# Robinson expansion of the Bose functions near $z=1$

## Definitions and statement

The Bose function of real order $\nu$ is defined for fugacity $0<z<1$ by

$$g_\nu(z)=\sum_{n=1}^{\infty}\frac{z^n}{n^\nu},\qquad z=e^{-a},\quad a>0. \tag{1}$$

For an ideal Bose gas at temperature $T$ and chemical potential $\mu$, with energies measured from the bottom of the single-particle spectrum, $a=-\mu/k_BT$. The limit $z\to1$ is the limit $a\to0^+$. The series (1) and its termwise derivatives converge uniformly on every closed interval of positive $a$, so

$$-\frac{d}{da}\,g_\nu(e^{-a})=g_{\nu-1}(e^{-a}). \tag{2}$$

Expanding each exponential in (1) in powers of $a$ and exchanging the two sums would produce the coefficients $\sum_n n^{k-\nu}$, which diverge for $k\ge\nu-1$. We therefore obtain the expansion from a Mellin transform. The premises are $\nu>0$ and $0<a<2\pi$. For non-integer $\nu$ the result is

$$g_\nu(e^{-a})=\Gamma(1-\nu)\,a^{\nu-1}+\sum_{k=0}^{\infty}\zeta(\nu-k)\frac{(-a)^k}{k!}, \tag{3}$$

and for a positive integer $\nu=m$ it is

$$g_m(e^{-a})=\frac{(-a)^{m-1}}{(m-1)!}\left[H_{m-1}-\ln a\right]+\sum_{\substack{k=0\\k\ne m-1}}^{\infty}\zeta(m-k)\frac{(-a)^k}{k!}. \tag{4}$$

Here $H_q=\sum_{j=1}^{q}1/j$ is the harmonic number, with $H_0=0$, and $\zeta$ is the analytically continued Riemann zeta function. Powers of $a$ are defined with the real logarithm, $a^{-s}=e^{-s\ln a}$. We write the complex variable as $s=\sigma+it$ and Euler's constant as $\gamma$.

## Theorems used

**Gamma function.** For $\sigma>0$, $\Gamma(s)=\int_0^\infty x^{s-1}e^{-x}\,dx$. Its continuation obeys $\Gamma(s+1)=s\Gamma(s)$ and is analytic apart from simple poles at $s=-k$, $k=0,1,2,\dots$, with residues $(-1)^k/k!$. Near 1 it behaves as $\Gamma(1+\epsilon)=1-\gamma\epsilon+O(\epsilon^2)$. The reflection formula is

$$\Gamma(s)=\frac{\pi}{\sin(\pi s)\,\Gamma(1-s)}. \tag{5}$$

By Stirling's formula, $|\Gamma(\sigma+it)|\sim\sqrt{2\pi}\,|t|^{\sigma-1/2}e^{-\pi|t|/2}$ as $|t|\to\infty$, uniformly for bounded $\sigma$.

**Zeta function.** For $\sigma>1$, $\zeta(s)=\sum_n n^{-s}$, and hence $|\zeta(s)|\le\zeta(\sigma)$. The continuation is analytic apart from a simple pole at $s=1$, where $\zeta(1+\epsilon)=1/\epsilon+\gamma+O(\epsilon)$. In a vertical strip of finite width it grows no faster than a power of $|t|$ as $|t|\to\infty$. The functional equation is

$$\zeta(s)=2(2\pi)^{s-1}\sin\!\left(\frac{\pi s}{2}\right)\Gamma(1-s)\,\zeta(1-s). \tag{6}$$

**Mellin inversion.** Let $f(a)$ be continuous for $a>0$. If $\tilde f(s)=\int_0^\infty a^{s-1}f(a)\,da$ converges absolutely on the line $\sigma=c$, and $\tilde f$ is absolutely integrable along that line, then $f(a)=\frac{1}{2\pi i}\int_{c-i\infty}^{c+i\infty}\tilde f(s)\,a^{-s}\,ds$.

## Derivation

### Step 1. Transform the series

For $\sigma>0$, the substitution $x=na$ in the gamma integral gives

$$\int_0^\infty a^{s-1}e^{-na}\,da=\Gamma(s)\,n^{-s}.$$

Multiply by $n^{-\nu}$ and sum over $n$. The same sum with each integrand replaced by its modulus equals $\Gamma(\sigma)\zeta(\sigma+\nu)$, which is finite for $\sigma>\max(0,1-\nu)$. In that half-plane Fubini's theorem allows the sum and the integral to be exchanged:

$$\int_0^\infty a^{s-1}g_\nu(e^{-a})\,da=\Gamma(s)\,\zeta(s+\nu). \tag{7}$$

### Step 2. Invert the transform

Choose $c>\max(0,1-\nu)$. On the line $\sigma=c$ the zeta factor in (7) is bounded by $\zeta(c+\nu)$ and the gamma factor decays exponentially in $|t|$. The transform is thus absolutely integrable along the line. The function $g_\nu(e^{-a})$ is continuous because (1) converges uniformly, so the inversion theorem applies:

$$g_\nu(e^{-a})=\frac{1}{2\pi i}\int_{c-i\infty}^{c+i\infty}F(s)\,ds,\qquad F(s)=\Gamma(s)\,\zeta(s+\nu)\,a^{-s}. \tag{8}$$

The gamma factor has poles at $s=-k$, and the zeta factor has one at $s=1-\nu$. All of these lie to the left of the line. Since $|a^{-s}|=a^{-\sigma}$, poles farther to the left contribute higher powers of $a$.

### Step 3. Move the line to the left

Take an integer $K>\nu-\tfrac12$. The line $\sigma=-K-\tfrac12$ then passes through no pole, and the points $s=0,-1,\dots,-K$ and $s=1-\nu$ lie between it and the line $\sigma=c$.

Integrate $F$ counterclockwise around the rectangle bounded by these two lines and by $t=\pm Y$. On the horizontal sides the exponential decay of $\Gamma$ outweighs the power-law growth of $\zeta$, so their contributions vanish as $Y\to\infty$. The right side is traversed upward and gives (8). The left side is traversed downward, and we move it across the equation. The residue theorem yields

$$g_\nu(e^{-a})=\sum_{\text{enclosed poles}}\operatorname{Res}F+R_K,\qquad R_K=\frac{1}{2\pi}\int_{-\infty}^{\infty}F\!\left(-K-\tfrac12+it\right)dt. \tag{9}$$

This identity holds for every $a>0$.

### Step 4. Residues for non-integer order

If $\nu$ is not an integer, $1-\nu$ coincides with none of the points $-k$, and the poles are simple. The zeta factor has residue 1 at its pole, so

$$\operatorname*{Res}_{s=1-\nu}F=\Gamma(1-\nu)\,a^{\nu-1}. \tag{10}$$

At $s=-k$ the gamma factor has residue $(-1)^k/k!$ and $a^{-s}=a^k$, so

$$\operatorname*{Res}_{s=-k}F=\zeta(\nu-k)\frac{(-a)^k}{k!}. \tag{11}$$

The sum of residues in (9) is therefore the right side of (3), cut off after $k=K$.

### Step 5. Residues for integer order

Let $\nu=m$ and put $q=m-1$. The pole of the zeta factor now coincides with the gamma pole at $s=-q$, making a double pole. The residues at $s=-k$ with $k\ne q$ are still given by (11).

Set $s=-q+\epsilon$. Applying the recurrence of the gamma function $q+1$ times gives

$$\Gamma(-q+\epsilon)=\frac{\Gamma(1+\epsilon)}{\epsilon(\epsilon-1)\cdots(\epsilon-q)}=\frac{(-1)^q}{q!}\,\frac{\Gamma(1+\epsilon)}{\epsilon}\prod_{j=1}^{q}\left(1-\frac{\epsilon}{j}\right)^{-1}.$$

The product equals $1+H_q\epsilon+O(\epsilon^2)$, and therefore

$$\Gamma(-q+\epsilon)=\frac{(-1)^q}{q!}\left[\frac1\epsilon+H_q-\gamma+O(\epsilon)\right]. \tag{12}$$

The other two factors of $F$ are

$$\zeta(1+\epsilon)=\frac1\epsilon+\gamma+O(\epsilon),\qquad a^{q-\epsilon}=a^q\left[1-\epsilon\ln a+O(\epsilon^2)\right].$$

The residue is the coefficient of $1/\epsilon$ in the product of the three. It receives $H_q-\gamma$ from the gamma factor, $\gamma$ from the zeta factor and $-\ln a$ from the power. Euler's constant cancels:

$$\operatorname*{Res}_{s=-q}F=\frac{(-a)^q}{q!}\left[H_q-\ln a\right]. \tag{13}$$

The sum of residues in (9) is now the right side of (4), cut off after $k=K$.

The term (13) is also the limit of the two terms of (3) that diverge as $\nu\to m$. Put $\nu=m+\delta$ and use (12) with $\epsilon=-\delta$:

$$\Gamma(-q-\delta)\,a^{q+\delta}+\zeta(1+\delta)\frac{(-a)^q}{q!}=\frac{(-a)^q}{q!}\left[\left(-\frac1\delta+H_q-\gamma-\ln a\right)+\left(\frac1\delta+\gamma\right)+O(\delta)\right].$$

The poles in $\delta$ cancel, and the limit $\delta\to0$ is (13).

### Step 6. Bound the remainder

To pass from the finite sums to (3) and (4), we show that $R_K\to0$. Insert (5) for the gamma factor and (6) for the zeta factor of $F$:

$$F(s)=(2\pi)^\nu\left(\frac{a}{2\pi}\right)^{-s}\frac{\sin[\pi(s+\nu)/2]}{\sin\pi s}\;\frac{\Gamma(1-s-\nu)}{\Gamma(1-s)}\;\zeta(1-s-\nu). \tag{14}$$

On the shifted line, $1-s=u-it$ with $u=K+\tfrac32$, and the choice of $K$ ensures $u-\nu>1$. We bound the last three factors in turn.

1. For real $x$ and $y$, $|\sin(x+iy)|^2=\sin^2x+\sinh^2y$. Hence $|\sin\pi s|=\cosh\pi t$ on the line, while $|\sin[\pi(s+\nu)/2]|\le\cosh(\pi t/2)$.

2. Because $\nu>0$ and $u>\nu$, Euler's beta integral gives
$$\frac{\Gamma(u-it-\nu)}{\Gamma(u-it)}=\frac{1}{\Gamma(\nu)}\int_0^1x^{u-it-\nu-1}(1-x)^{\nu-1}\,dx.$$
Since $|x^{-it}|=1$, the modulus of this ratio is at most its value at $t=0$, which is $\Gamma(u-\nu)/\Gamma(u)$.

3. Because $u-\nu>1$, the zeta factor has modulus at most $\zeta(u-\nu)$.

The remaining integral over $t$ follows from the substitution $v=\sinh(\pi t/2)$, for which $\cosh\pi t=1+2v^2$:

$$\int_{-\infty}^{\infty}\frac{\cosh(\pi t/2)}{\cosh\pi t}\,dt=\frac2\pi\int_{-\infty}^{\infty}\frac{dv}{1+2v^2}=\sqrt2 .$$

Collecting the factors in (9), we obtain

$$|R_K|\le\Delta_K=\sqrt2\,(2\pi)^{\nu-1}\,\frac{\Gamma(K+\frac32-\nu)\,\zeta(K+\frac32-\nu)}{\Gamma(K+\frac32)}\left(\frac{a}{2\pi}\right)^{K+1/2}. \tag{15}$$

The beta integral shows that the gamma ratio decreases as $K$ grows, and the series for $\zeta$ shows that the zeta factor does too. For $0<a<2\pi$ the last factor tends to zero, so $R_K\to0$. The bound holds for integer and non-integer $\nu$ alike, which completes the proof of (3) and (4).

### Step 7. Radius of convergence

For $k>\nu$, the functional equation (6) gives the modulus of the $k$th term as

$$\frac{|\zeta(\nu-k)|\,a^k}{k!}=2(2\pi)^{\nu-1}\left|\sin\frac{\pi(\nu-k)}{2}\right|\zeta(k+1-\nu)\,\frac{\Gamma(k+1-\nu)}{k!}\left(\frac{a}{2\pi}\right)^k.$$

As $k\to\infty$ the zeta factor tends to 1, and the gamma ratio behaves as $k^{-\nu}$ by Stirling's formula. The squares of the sines for two consecutive values of $k$ add to 1, so at least one of each pair has modulus $1/\sqrt2$ or more. For $a>2\pi$ the terms therefore fail to tend to zero. Together with Step 6, this fixes the radius of convergence of the power series at $2\pi$.

The power series is thus analytic at $a=0$, and the whole non-analytic behaviour of $g_\nu$ sits in the singular term, (10) or (13). As $a\to0^+$, $g_\nu$ tends to $\zeta(\nu)$ for $\nu>1$, diverges as $-\ln a$ for $\nu=1$, and diverges as $\Gamma(1-\nu)a^{\nu-1}$ for $0<\nu<1$.

## The orders 3, 2, 1 and 3/2

We keep the terms through $k=3$, a cutoff that satisfies $K>\nu-\tfrac12$ for all four orders. With $\zeta(0)=-\tfrac12$, $\zeta(-1)=-\tfrac1{12}$, $\zeta(-2)=0$, $H_1=1$ and $H_2=\tfrac32$, equation (4) gives

$$g_3(e^{-a})=\zeta(3)-\zeta(2)\,a+\frac{a^2}{2}\left(\frac32-\ln a\right)+\frac{a^3}{12}+R_3, \tag{16}$$

$$g_2(e^{-a})=\zeta(2)-a\,(1-\ln a)-\frac{a^2}{4}+\frac{a^3}{72}+R_3, \tag{17}$$

$$g_1(e^{-a})=-\ln a+\frac a2-\frac{a^2}{24}+R_3. \tag{18}$$

With $\Gamma(-\tfrac12)=-2\sqrt\pi$, equation (3) gives

$$g_{3/2}(e^{-a})=-2\sqrt{\pi a}+\zeta(\tfrac32)-\zeta(\tfrac12)\,a+\zeta(-\tfrac12)\frac{a^2}{2}-\zeta(-\tfrac32)\frac{a^3}{6}+R_3. \tag{19}$$

In each line $R_3$ is the remainder (9) for that order. Applying $-d/da$ turns (16) into (17) and (17) into (18) through order $a^2$, as (2) requires.

The expansions cut off after $k=3$ stay close to the full functions up to $a\approx1$ and depart visibly only beyond it, first for $\nu=3$. The plot compares (16), (18) and (19), each with $R_3$ dropped, with $g_3$, $g_1$ and $g_{3/2}$ on a logarithmic axis of $a$. Toward small $a$, $g_3$ levels off at $\zeta(3)$ = 1.202 and $g_{3/2}$ approaches $\zeta(\tfrac32)$ = 2.612 more slowly because of its square-root term, while $g_1$ keeps rising as $-\ln a$.

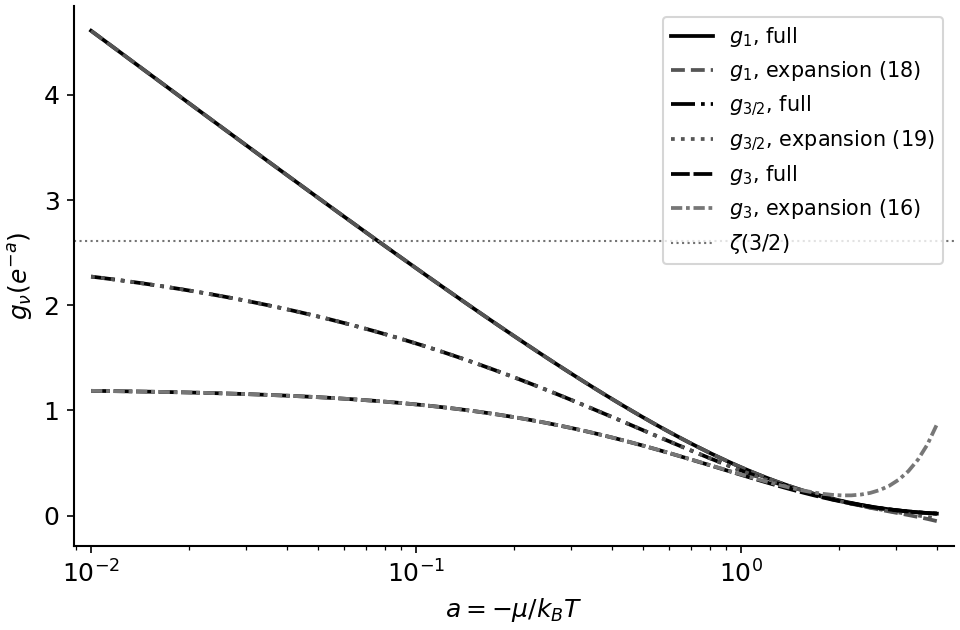

For $\nu=1$ the series (1) is the series of a logarithm, so

$$g_1(e^{-a})=-\ln\left(1-e^{-a}\right)=-\ln a+\frac a2-\ln\frac{\sinh(a/2)}{a/2}.$$

Since $\ln(\sinh x/x)=x^2/6+O(x^4)$, this closed form reproduces (18) independently of the contour integral.

## Illustration: Rb-87 in a harmonic trap

### Model

We model the gas as non-interacting bosons of mass $M$ in one internal state, with single-particle energy $E=p^2/2M+M\omega^2r^2/2$. The ensemble is grand canonical. We adopt the semiclassical description, in which the sum over states is replaced by $\int d^3r\,d^3p/h^3$, and take $a>0$ with no condensate. All results below belong to this model.

Expanding the logarithm in the grand partition function $\Xi$ gives

$$\ln\Xi=-\int\frac{d^3r\,d^3p}{h^3}\ln\left(1-e^{-a-E/k_BT}\right)=\sum_{n=1}^\infty\frac{e^{-na}}{n}\int\frac{d^3r\,d^3p}{h^3}\,e^{-nE/k_BT}.$$

The Gaussian integrals over momentum and position are $(2\pi Mk_BT/n)^{3/2}$ and $(2\pi k_BT/nM\omega^2)^{3/2}$. Their product divided by $h^3$ is $(\theta/n)^3$, where $\theta=k_BT/\hbar\omega$, so $\ln\Xi=\theta^3g_4(e^{-a})$.

A state with $\mathcal N$ atoms enters $\Xi$ with the factor $e^{-a\mathcal N}$, so each application of $-\partial/\partial a$ to $\ln\Xi$ at fixed $T$ generates the next cumulant of the atom number. By (2), the mean $N$, the variance $\kappa_2$ and the third central moment $\kappa_3$ are

$$N=\theta^3g_3(e^{-a}),\qquad\kappa_2=\theta^3g_2(e^{-a}),\qquad\kappa_3=\theta^3g_1(e^{-a}). \tag{20}$$

Integrating the occupation $\sum_n e^{-n(a+E/k_BT)}$ over $d^3p/h^3$ at $r=0$ gives the central density,

$$\rho_0=\frac{g_{3/2}(e^{-a})}{\lambda^3},\qquad\lambda=\frac{h}{\sqrt{2\pi Mk_BT}}. \tag{21}$$

At fixed $N$, the condensation temperature $T_c$ is defined by $a\to0$ in (20). Hence

$$k_BT_c=\hbar\omega\left[\frac{N}{\zeta(3)}\right]^{1/3},\qquad g_3(e^{-a})=\zeta(3)\left(\frac{T_c}{T}\right)^3. \tag{22}$$

Since $g_3$ falls monotonically from $\zeta(3)$ to 0 as $a$ grows, the second equation has one root for each $T>T_c$. For $\tau=T/T_c-1\to0^+$, equation (16) gives $a\sim3\zeta(3)\tau/\zeta(2)$. By (17) and (18), $\kappa_2/N$ then tends to the finite value $\zeta(2)/\zeta(3)$, whereas $\kappa_3/N$ diverges as $-\ln\tau/\zeta(3)$.

### Numbers

Take $M$ = 87 amu for Rb-87, a mean number $N$ = 10⁶, an assumed trap frequency $\omega/2\pi$ = 100 Hz, and $T/T_c$ = 1.05. Equation (22) gives $T_c$ = 451 nK, so that $T$ = 474 nK, and requires $g_3$ = 1.038382.

Solving (16) for $a$ with $R_3$ dropped gives $a$ = 0.1141. This corresponds to $z$ = 0.8922 and $\mu/k_B$ = −54.1 nK. Keeping just the constant and linear terms of (16) would give $a$ = 0.0995, which is lower by 13 percent.

The table evaluates (16)–(19) at the root $a$ = 0.1141. The remainder is found by subtracting each truncated expansion from the defining series (1), summed to $n=L$ with $L$ = 200. For $\nu\ge1$, comparison with a geometric series bounds the omitted tail of (1) by $e^{-(L+1)a}/[(L+1)(1-e^{-a})]$, which equals 5.1 × 10⁻¹².

| Order $\nu$ | Singular term, (10) or (13) | Expansion through $k=3$ | Remainder $\lvert R_3\rvert$ | Bound $\Delta_3$ from (15) |
|---|---|---|---|---|
| 3 | 0.023896 | 1.038382 | 5.9 × 10⁻⁷ | 9.0 × 10⁻⁶ |
| 2 | -0.361784 | 1.279915 | 1.3 × 10⁻⁹ | 1.1 × 10⁻⁶ |
| 3/2 | -1.197447 | 1.580214 | 5.9 × 10⁻⁸ | 5.9 × 10⁻⁷ |
| 1 | 2.170641 | 2.227151 | 5.9 × 10⁻⁸ | 3.7 × 10⁻⁷ |

Each remainder lies below its bound. From (21), the thermal wavelength is $\lambda$ = 272 nm and the central density is $\rho_0$ = 7.86 × 10¹³ cm⁻³. From (20), the variance per atom is $\kappa_2/N=g_2/g_3$ = 1.233, below its limit of 1.368 at $T_c$. The third central moment per atom is $\kappa_3/N=g_1/g_3$ = 2.145, of which the logarithmic term $-\ln a$ in (18) supplies 97.5 percent.